# Bethe–Heitler pair production by crossing: threshold and high-energy limits

## Premises and conventions

I use $\hbar=c=1$, $\alpha=e^2/4\pi$, metric $(+,-,-,-)$, $m$ for the electron mass and $r_e=\alpha/m$. The nucleus is a fixed point charge $Ze$: no recoil, no form factor, no screening. Everything is of lowest order in $Z\alpha$ (Born approximation), so $Z\alpha\to0$ is taken before any lepton velocity becomes small.

My starting point is the Bethe–Heitler cross section for bremsstrahlung, $e^-(p)\to e^-(p')+\gamma(k)$, averaged over the initial spin and summed over final spins and polarisations. With $\mathbf n=\mathbf k/\omega$, $\perp$ meaning perpendicular to $\mathbf n$, and
$$D=E-\mathbf n\cdot\mathbf p,\qquad \mathbf A=\mathbf p_\perp/D,\qquad \mathbf q=\mathbf p-\mathbf p'-\mathbf k,$$
and likewise for primed quantities, it reads
$$d\sigma_{\rm br}=\frac{Z^2\alpha^3}{4\pi^2}\,\frac{|\mathbf p'|}{|\mathbf p|}\,\frac{d\omega}{\omega}\,\frac{B}{q^4}\,d\Omega_k\,d\Omega',$$
$$B=4|E\mathbf A'-E'\mathbf A|^2-q^2|\mathbf A-\mathbf A'|^2+\frac{2\omega^2|\mathbf p_\perp-\mathbf p'_\perp|^2}{DD'}.$$
Here $q=|\mathbf q|$. The corresponding spin and polarisation sum, with the Coulomb factor removed, is $\sum|M|^2=2B/\omega^2$.

## Crossing

The tree amplitude is a rational function of the momenta between spinors. I move the incoming electron to the final state as a positron and the photon to the initial state:
$$p\to-p_+,\qquad k\to-k,\qquad p'\to p_-.$$
All four components change sign, so $E\to-E_+$ and $\omega\to-\omega$, while $\mathbf n=\mathbf k/\omega$ stays fixed. Hence $D\to-D_+$ and $\mathbf A\to\mathbf A_+$. The spin sum $\not p+m$ becomes $-(\not p_+-m)$, whereas the positron spin sum is $+(\not p_+-m)$. The crossed trace therefore needs one extra minus sign, and $B$ is replaced by
$$X=\frac{2\omega^2|\mathbf p_{+\perp}+\mathbf p_{-\perp}|^2}{D_+D_-}+q^2|\mathbf A_+-\mathbf A_-|^2-4|E_+\mathbf A_-+E_-\mathbf A_+|^2,$$
with $\mathbf q=\mathbf k-\mathbf p_+-\mathbf p_-$ and $\omega=E_++E_-$. As a check, I multiplied out the crossed amplitude with explicit Dirac matrices at one generic set of momenta. The summed square equals $2X/\omega^2$ there.

Crossing does not act on flux and phase space, so I replace those separately. In bremsstrahlung, flux and phase space give $|\mathbf p'|\,\omega\,d\omega/|\mathbf p|$. In pair production they give $|\mathbf p_+||\mathbf p_-|\,dE_+/\omega$ with the same constant, since both processes average over two initial states. Thus
$$d\sigma=\frac{Z^2\alpha^3}{4\pi^2}\,\frac{|\mathbf p_+||\mathbf p_-|}{\omega^3}\,\frac{X}{q^4}\,dE_+\,d\Omega_+\,d\Omega_-.\tag{1}$$

## Threshold

Let $T=\omega-2m\ll m$. Then $E_\pm\to m$, $D_\pm\to m$, $\omega\to2m$ and $q\to2m$, while $\mathbf A_\pm\to\mathbf p_{\pm\perp}/m$. The lowest nonvanishing order of $X$ is quadratic in the lepton momenta:
$$X\to(8-4)|\mathbf p_{+\perp}+\mathbf p_{-\perp}|^2+4|\mathbf p_{+\perp}-\mathbf p_{-\perp}|^2
=8\left(p_{+\perp}^2+p_{-\perp}^2\right).$$
Since $\int p_\perp^2\,d\Omega=(8\pi/3)|\mathbf p|^2$, the two angular integrals give
$$\int X\,d\Omega_+d\Omega_-=\frac{256\pi^2}{3}\left(|\mathbf p_+|^2+|\mathbf p_-|^2\right).$$
With $\omega^3q^4\to128m^7$, equation (1) becomes
$$\frac{d\sigma}{dE_+}=\frac{Z^2\alpha^3}{6m^7}|\mathbf p_+||\mathbf p_-|\left(|\mathbf p_+|^2+|\mathbf p_-|^2\right).$$
Now $|\mathbf p_\pm|^2=2mT_\pm$ with $T_++T_-=T$, and
$$\int_0^T\sqrt{T_+(T-T_+)}\,dT_+=\frac{\pi T^2}{8}.$$
The energy integral of the momentum factors is therefore $4m^2T\cdot\pi T^2/8$, so
$$\boxed{\sigma\to\frac{\pi}{12}\,Z^2\alpha r_e^2\left(\frac{\omega-2m}{m}\right)^3}$$
Two of the three powers come from phase space. The third comes from the vanishing of $X$ at zero lepton momenta.

## High energy: reducing the integrand

Now $\omega\gg m$ at fixed $E_+/\omega$ between 0 and 1. I write
$$\mathbf a=\mathbf p_{+\perp},\quad\mathbf b=\mathbf p_{-\perp},\quad\mathbf Q=\mathbf a+\mathbf b,\quad
\xi_a=\frac1{m^2+a^2},\quad\xi_b=\frac1{m^2+b^2}.$$
For transverse momenta of order $m$ the emission angles are small, and
$$D_+\simeq\frac{1}{2E_+\xi_a},\qquad \mathbf A_+\simeq2E_+\xi_a\mathbf a,$$
with the analogous expressions for the electron. In $X$ the term with $q^2$ is smaller than the others by $m^2/\omega^2$ when $Q\sim m$. At $Q\sim m^2/\omega$ the same power counting holds, because there $q^2$ and $Q^2$ are of equal order.

From $a^2\xi_a=1-m^2\xi_a$ and $2\mathbf a\cdot\mathbf b=Q^2+2m^2-1/\xi_a-1/\xi_b$ I get
$$|\xi_a\mathbf a+\xi_b\mathbf b|^2=Q^2\xi_a\xi_b-m^2(\xi_a-\xi_b)^2.$$
Using $\omega^2-2E_+E_-=E_+^2+E_-^2$,
$$X\simeq8E_+E_-\left[(E_+^2+E_-^2)Q^2\xi_a\xi_b+2E_+E_-m^2(\xi_a-\xi_b)^2\right].$$
With $d\Omega_+\simeq d^2a/E_+^2$ and $d\Omega_-\simeq d^2b/E_-^2$, (1) turns into
$$\frac{d\sigma}{dE_+}=\frac{2Z^2\alpha^3}{\pi^2\omega^3}\left[(E_+^2+E_-^2)I_1+2E_+E_-I_2\right],\tag{2}$$
$$I_1=\int\frac{d^2Q\,d^2a\;Q^2\xi_a\xi_b}{(Q^2+q_z^2)^2},\qquad
I_2=\int\frac{d^2Q\,d^2a\;m^2(\xi_a-\xi_b)^2}{(Q^2+q_z^2)^2},$$
where $q_z=D_++D_-$ is the longitudinal momentum transfer.

## High energy: the two integrals

I split the $Q$ range at $Q_0$ with $m^2/\omega\ll Q_0\ll m$; $Q_0=m\sqrt{m/\omega}$ meets both conditions as $m/\omega\to0$.

**Small $Q$.** Here $b^2\to a^2$, so
$$q_z\to\delta=\frac{m^2+a^2}{2\mu},\qquad\mu=\frac{E_+E_-}{\omega}.$$
Also $\xi_a\xi_b\to\xi_a^2$, and the average over the direction of $\mathbf Q$ gives $(\xi_a-\xi_b)^2\to2a^2Q^2\xi_a^4$. The $Q$ integral is
$$\int_{Q<Q_0}\frac{Q^2d^2Q}{(Q^2+\delta^2)^2}\to\pi\left[\ln\frac{Q_0^2}{\delta^2}-1\right].$$
The weights are
$$\int d^2a\,\xi_a^2=\frac{\pi}{m^2},\qquad \int d^2a\,2m^2a^2\xi_a^4=\frac{\pi}{3m^2}.$$
The average of $\ln(1+a^2/m^2)$ is 1 with the first weight and $5/6$ with the second. With $\Lambda=\ln(4\mu^2Q_0^2/m^4)$,
$$I_1^<=\frac{\pi^2}{m^2}(\Lambda-3),\qquad I_2^<=\frac{\pi^2}{3m^2}\left(\Lambda-\frac83\right).$$

**Large $Q$.** Here $q_z$ drops out. Feynman's parameter $s$ gives
$$\int d^2a\,\xi_a\xi_b=\pi\int_0^1\frac{ds}{m^2+s(1-s)Q^2}.$$
Expanding the square and using $\int d^2a\,\xi_a^2=\pi/m^2$,
$$\int d^2a\,m^2(\xi_a-\xi_b)^2=2\pi\int_0^1\frac{s(1-s)Q^2\,ds}{m^2+s(1-s)Q^2}.$$
Integrating over $Q>Q_0$ produces $\ln(m^2/Q_0^2)-\ln[s(1-s)]$ under the $s$ integral in both cases. With
$$\int_0^1\ln[s(1-s)]\,ds=-2,\qquad\int_0^1s(1-s)\ln[s(1-s)]\,ds=-\frac5{18},$$
I find
$$I_1^>=\frac{\pi^2}{m^2}\left(\ln\frac{m^2}{Q_0^2}+2\right),\qquad
I_2^>=\frac{\pi^2}{3m^2}\left(\ln\frac{m^2}{Q_0^2}+\frac53\right).$$

**Sum.** $Q_0$ cancels, and both integrals carry the same logarithm and constant:
$$I_1=3I_2=\frac{2\pi^2}{m^2}\left[\ln\frac{2E_+E_-}{m\omega}-\frac12\right].$$
Equation (2) becomes
$$\boxed{\frac{d\sigma}{dE_+}=\frac{4Z^2\alpha r_e^2}{\omega^3}\left[E_+^2+E_-^2+\frac23E_+E_-\right]\left[\ln\frac{2E_+E_-}{m\omega}-\frac12\right]}$$

The spectrum has a local minimum where the two leptons share the energy equally, and this dip deepens as the photon energy rises. The curves show the boxed formula, multiplied by $\omega/(Z^2\alpha r_e^2)$, against $E_+/\omega$ for photon energies of 100, 300 and 900 MeV. The ends of the spectrum are left out, since the formula needs both lepton energies to be much larger than $m$.

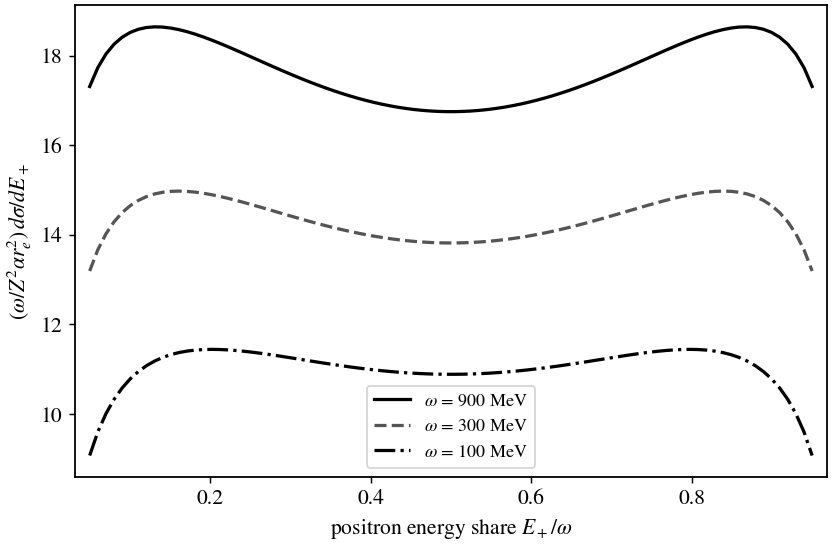

The sign of the last term in the first bracket is the mark of crossing. The same reduction applied to $B$ gives
$$B\simeq8EE'\left[(E^2+E'^2)Q^2\xi\xi'-2EE'm^2(\xi-\xi')^2\right],$$
now with $\mathbf Q=\mathbf p_\perp-\mathbf p'_\perp$. The ratio $I_2/I_1=1/3$ then yields the bremsstrahlung bracket $E^2+E'^2-\frac23EE'$. Putting $E\to-E_+$ and $E'\to E_-$ reproduces the pair bracket.

## High energy: the total

The spectrum was derived for both energies much larger than $m$. In a strip where $E_+\sim m$, I have $D_-\sim m^2/\omega$, $d\Omega_-\sim m^2/\omega^2$, $q\sim m$ and $X\sim\omega^3/m$. Equation (1) then gives $d\sigma/dE_+\sim Z^2\alpha r_e^2/\omega$. The strip has width of order $m$, so its share of the total is of order $m/\omega$; the strip at $E_-\sim m$ is the same by symmetry. I may thus integrate the boxed spectrum over $x=E_+/\omega$ from 0 to 1 at leading order:
$$\frac{\sigma}{Z^2\alpha r_e^2}=4\int_0^1\left[1-\frac43x(1-x)\right]\left[\ln\frac{2\omega}{m}+\ln[x(1-x)]-\frac12\right]dx.$$
The first bracket integrates to $7/9$. Multiplied by $\ln[x(1-x)]$ it integrates to $-2+\frac43\cdot\frac5{18}=-\frac{44}{27}$. Therefore
$$\boxed{\sigma\to Z^2\alpha r_e^2\left[\frac{28}{9}\ln\frac{2\omega}{m}-\frac{218}{27}\right]}$$
for $\omega\gg m$ and an unscreened nucleus.

## Photons on carbon

I take a photon energy of 20 MeV and the bare point nucleus of carbon, $Z=$ 6. Then:

- $\omega/m=$ 39.1, so I evaluate the high-energy formula.
- The scale is $Z^2\alpha r_e^2=$ 2.09 × 10⁻²⁶ cm².
- The square bracket equals 5.49.

The product is the leading high-energy Born cross section of this model, per nucleus:

$\sigma=$ 1.15 × 10⁻²⁵ cm².